SELECTIVE WINDOW SET BY A CATALYTIC ENSEMBLE
Solution key

QUESTION

Palladium is deposited in cycles with H₂ as co-reactant. The neighbouring TiO₂ surface is to stay free of growth. In the model used here, TiO₂ alone does not dissociate H₂, but each cycle leaves a few isolated Pd atoms on it. Once m such atoms share one small patch of the surface, they form an ensemble that dissociates H₂, and the patch starts to grow metal. Find the number of cycles after which the active fraction of patches reaches a small tolerance ε.

Premises

P1. The TiO₂ surface is divided into M equal patches that do not overlap. Each cycle leaves K = uM background atoms on it, so u is the mean number of background atoms per patch and cycle. It has the same value in every cycle.

P2. Each background atom lands on any given patch with probability 1/M, independently of all other atoms and of what the patch already holds.

P3. Atoms stay on the patch where they land. They neither desorb nor migrate to another patch.

P4. A patch is inactive while it holds fewer than m atoms. It becomes active with the m-th atom and remains active. Metal that grows on an active patch stays on that patch. Atoms on two different patches do not act together.

Conventions

The number m is a positive integer, and 0 < ε < 1. The active fraction f(n) is the expected share of active patches after n complete cycles, in the limit M → ∞ at fixed u and n. The accumulated dose is λ = un, a pure number. The selective window is the set of cycle numbers n with f(n) ≤ ε. The symbol ln is the natural logarithm, and exp is the exponential function.

Tasks

(a) Find f(n) as a finite sum. [5 marks]
(b) Write f(n) as an integral and show that the tolerance is reached at one dose. [4 marks]
(c) Enclose f(n) between two simple expressions and obtain the law for small dose. [5 marks]
(d) Find the length of the window, with bounds on its error. [5 marks]
(e) Find the first correction to this length. [3 marks]
(f) Convert the result to whole cycles. [3 marks]
(g) State how the window depends on ε, m and the density of background atoms. [4 marks]
(h) Evaluate the result for Pd on TiO₂ with m = 2. [6 marks]

SOLUTION

(a) The active fraction as a finite sum

By P4, a patch receives grown metal only after it has become active. Up to that moment it holds background atoms alone. A patch is therefore active after n cycles exactly when at least m background atoms have landed on it.

After n cycles, nK = λM background atoms have landed on the surface. By P2 and P3, the number on a given patch follows the binomial distribution. The probability of finding k of them there is

P(k) = C(λM, k) (1/M)^k (1 − 1/M)^(λM − k),

where C(λM, k) is the binomial coefficient. Its first two factors combine to

C(λM, k)/M^k = (1/k!) · λ (λ − 1/M) (λ − 2/M) ··· (λ − (k − 1)/M).

This product has k factors besides 1/k!. Each of them tends to λ as M → ∞, so the product tends to λ^k/k!.

For the remaining factor, M ln(1 − 1/M) → −1. Hence (1 − 1/M)^(λM) → exp(−λ), while (1 − 1/M)^(−k) → 1 at fixed k. The limit is the Poisson distribution

p_k(λ) = λ^k exp(−λ)/k!.   (1)

The expected share of active patches is the average over all patches of the probability that a patch is active. All patches are equivalent, so this average equals the probability for one patch. Subtracting the probabilities of 0, 1, ..., m − 1 atoms from one gives

f(n) = F_m(un), with F_m(λ) = 1 − exp(−λ) Σ λ^k/k!, k = 0, ..., m − 1.   (2)

The fraction depends on u and n through their product alone.

(b) Integral form and uniqueness of the threshold

Differentiate (1) with respect to λ:

dp_0/dλ = −p_0,
dp_k/dλ = p_(k−1) − p_k for k ≥ 1.

When these derivatives are added from k = 0 to k = m − 1, all terms cancel in pairs except −p_(m−1). Since F_m is one minus the sum of these p_k,

dF_m/dλ = p_(m−1)(λ) = λ^(m−1) exp(−λ)/(m − 1)!.   (3)

Equation (3) expresses the activation step: a patch with m − 1 atoms becomes active when it receives one more.

At λ = 0 the sum in (2) equals one, so F_m(0) = 0. Integration of (3) from this starting value yields

F_m(λ) = ∫₀^λ t^(m−1) exp(−t)/(m − 1)! dt.   (4)

The integrand is positive for t > 0, so F_m increases strictly. As λ → ∞, each of the m terms subtracted in (2) tends to zero, so F_m → 1. Being continuous, F_m takes the value ε at one dose and no other. Call this dose λ*:

F_m(λ*) = ε.   (5)

The selective window consists of the cycle numbers with un ≤ λ*.

(c) Bounds and the law for small dose

Define the weight w(t) = m t^(m−1)/λ^m on the interval from 0 to λ. Its integral over the interval is one, so it is a probability density. Because m/m! = 1/(m − 1)!, equation (4) can be written as

F_m(λ) = (λ^m/m!) · ⟨exp(−t)⟩,   (6)

where the angle brackets denote the average with weight w.

Upper bound. For t > 0, exp(−t) < 1. The average in (6) is therefore smaller than one.

Lower bound. The mean of t is

τ = ∫₀^λ t w(t) dt = (m/λ^m) · λ^(m+1)/(m + 1) = mλ/(m + 1).

The exponential function is convex, so its graph lies above its tangent at t = τ:

exp(−t) ≥ exp(−τ) [1 − (t − τ)].

Averaging removes the term t − τ, because ⟨t⟩ = τ. This leaves ⟨exp(−t)⟩ ≥ exp(−τ). Equality would require t = τ throughout the interval, which does not hold for λ > 0, so the inequality is strict.

Both bounds together read, for λ > 0,

(λ^m/m!) exp(−mλ/(m + 1)) < F_m(λ) < λ^m/m!.   (7)

As λ → 0 at fixed m, the exponential on the left tends to one. This proves the law for small dose:

f(n) ≈ (un)^m/m!, when m un/(m + 1) ≪ 1.   (8)

The error follows from (7). Since 1 − exp(−x) < x for x > 0, the simple law exceeds the true fraction by less than the share mλ/(m + 1) of its own value. The condition thus concerns the accumulated dose un. A small u in each cycle does not suffice by itself, because un grows with every cycle.

(d) Length of the selective window

Setting the simple law equal to the tolerance, λ^m/m! = ε, gives the dose

λ₀ = (m! ε)^(1/m)   (9)

and the corresponding number of cycles

n₀ = λ₀/u = (m! ε)^(1/m)/u.   (10)

It remains to compare λ₀ with the true threshold λ*.

Lower bound on λ*. The right-hand part of (7), taken at λ = λ*, gives ε < (λ*)^m/m!. Multiplication by m! and the m-th root give

λ₀ < λ*.   (11)

The simple result therefore lies on the safe side: at dose λ₀ the active fraction is still below ε.

Upper bound on λ*. Let x = λ₀/(m + 1), and consider the trial dose λ₊ = λ₀ exp(2x). If F_m(λ₊) ≥ ε, then λ* ≤ λ₊, because F_m increases. By the left-hand part of (7), it is enough that

(λ₊^m/m!) exp(−mλ₊/(m + 1)) ≥ ε.

Multiply by m! and take the m-th root. The requirement becomes

λ₊ exp(−λ₊/(m + 1)) ≥ λ₀.

Insert λ₊ = λ₀ exp(2x), divide by λ₀ and take the logarithm:

2x − x exp(2x) ≥ 0, that is, exp(2x) ≤ 2.

Hence

λ₀ < λ* ≤ λ₀ exp(2λ₀/(m + 1)), provided 2λ₀/(m + 1) ≤ ln 2.   (12)

As ε → 0 at fixed m, λ₀ → 0 and the exponential in (12) tends to one. The ratio λ*/λ₀ then tends to one, which proves that (10) gives the leading length of the window. The small parameter of the result is λ₀/(m + 1).

(e) First correction

Expand the exponential in (6) to first order and use ⟨t⟩ = mλ/(m + 1):

F_m(λ) = (λ^m/m!) [1 − mλ/(m + 1) + O(λ²)].

At λ = λ* the left side equals ε. Multiply by m! and take the m-th root. The root divides the first-order term by m:

λ₀ = λ* [1 − λ*/(m + 1) + O((λ*)²)].

To solve for λ*, divide by the bracket. To this order, λ* inside the bracket may be replaced by λ₀, since the two differ by a term of order λ₀². The result is

λ* = λ₀ [1 + λ₀/(m + 1) + O(λ₀²)].   (13)

The correction is positive, in agreement with (11). Division by u gives the corrected number of cycles,

n* = λ*/u ≈ n₀ [1 + λ₀/(m + 1)].

(f) Whole cycles

The process is stopped after a complete cycle, so the permitted number is an integer. Let ⌊y⌋ denote the largest integer not above y. The simple law and the full distribution give, respectively,

N₀ = ⌊λ₀/u⌋ and N* = ⌊λ*/u⌋.   (14)

Because λ₀ < λ*, we have N₀ ≤ N*. The number N₀ thus meets the tolerance without any further correction. The number N* is the largest one that meets it, since one more cycle carries the dose beyond λ*.

Rounding down removes less than one cycle from n₀ = λ₀/u. The relative loss is therefore less than u/λ₀. This gives the requirement on the dose per cycle: rounding down changes n₀ by a small fraction of its value when u ≪ λ₀. If u > λ₀, then N₀ = 0, and the simple law certifies no complete cycle.

(g) Dependence on the parameters

Tolerance. The logarithm of (10) is

ln n₀ = (1/m) ln(m!) + (1/m) ln ε − ln u.

At fixed m, small relative changes obey

dn₀/n₀ = (1/m) dε/ε − du/u.   (15)

A relative error in u enters n₀ at full size and with opposite sign. A relative change of the tolerance enters divided by m. Dividing ε by a factor q shortens the window by the factor q^(1/m).

Ensemble size. Compare m + 1 with m at the same ε and u. Raise the ratio of the two values of λ₀ to the power m(m + 1):

[((m + 1)! ε)^m] / [(m! ε)^(m+1)] = (m + 1)^m/(m! ε).

Here (m + 1)^m > m!, because each of the m factors m + 1 exceeds the corresponding factor of m!. With ε < 1, the ratio is greater than one. A larger required ensemble therefore lengthens the window. For the step from one atom to two,

n₀(m = 2)/n₀(m = 1) = √(2ε)/ε = √(2/ε).   (16)

Density of background atoms. Let σ be the number of background atoms per unit area and cycle, and let A be the area of a patch. Then u = σA, and

n₀ = λ₀/(σA), σn₀ = λ₀/A.   (17)

Halving σ doubles the number of cycles. The accumulated areal density at the end of the window, σn₀, does not depend on σ. It is fixed by the tolerance, the ensemble size and the patch area.

(h) Numerical illustration: Pd on TiO₂, m = 2

Model and data. The surface is taken as an unreconstructed rutile (110) face. Its patch is assumed to contain 4 surface cells, and two Pd atoms anywhere within it are assumed to dissociate H₂. The assumed background is σ = 5 × 10¹⁰ cm⁻² per cycle. The required tolerance is ε = 0.001. The lattice constants at 295 K are a = 4.59308 Å and c = 2.95889 Å (compiled values, Burdett 1987). The resulting window belongs to this model.

Step 1: patch area. Two shortest perpendicular lattice vectors in the (110) plane are a(1, −1, 0), of length √2 a, and c(0, 0, 1), of length c. They span a surface cell of area

√2 a c = 0.1922 nm².

The patch area is A = 0.7688 nm².

Step 2: dose per cycle. From u = σA,

u = 3.844 × 10⁻⁴.

Step 3: threshold dose of the simple law. For m = 2, equation (9) gives

λ₀ = √(2ε) = 0.04472.

The ratio u/λ₀ is 0.0086, which bounds the relative loss by rounding. The quantity 2λ₀/3 is 0.0298. It lies below ln 2, so the bounds (12) apply.

Step 4: length of the window. From (10),

n₀ = √(2ε)/u = 116.3 cycles, hence N₀ = 116 complete cycles.

Step 5: check with the full distribution. For m = 2, equation (2) reads

f(n) = 1 − (1 + un) exp(−un).

Its numerical solution for f = ε is λ* = 0.04540, which corresponds to n* = 118.1 cycles. The simple law is shorter than this by 1.5 percent of n*. The first correction (13) gives 118.1 cycles.

The active fractions at the relevant whole cycles are:

n = 116: f = 9.651 × 10⁻⁴
n = 118: f = 9.981 × 10⁻⁴
n = 119: f = 0.001015

The first two values lie below the tolerance, and the third lies above it. The largest permitted number is therefore N* = 118, while the simple law certifies N₀ = 116.

Step 6: effect of the ensemble. If one Pd atom were enough to activate a patch, (10) with m = 1 would give ε/u = 2.60 cycles. The requirement of two atoms lengthens the window by the factor √(2/ε) = 44.7. At its end, the accumulated background is

σn₀ = 5.82 × 10¹² Pd atoms per cm².

The active fraction reaches the tolerance much later when two atoms are required than when one is enough, and the simple law for m = 2 visibly leaves the full distribution only well beyond the window. The curves show f(n) from (2) for m = 1 and m = 2, together with the simple law (8) for m = 2, all at the fixed dose per cycle u = 3.844 × 10⁻⁴. The horizontal line marks ε = 0.001, and the vertical line marks n₀ for m = 2.

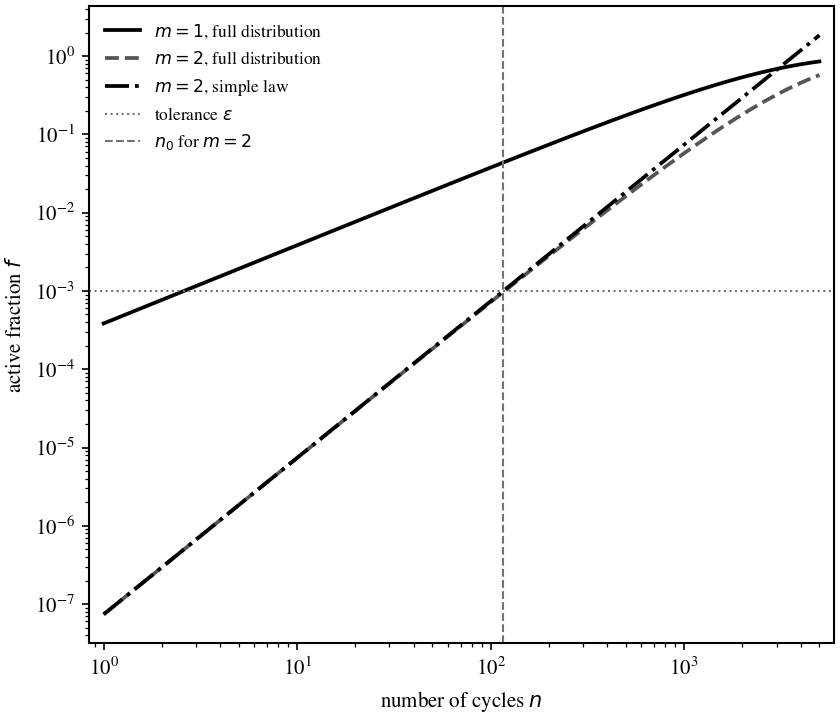

Result: for the assumed patch and background, the selective window given by (m! ε)^(1/m)/u is 116 complete cycles.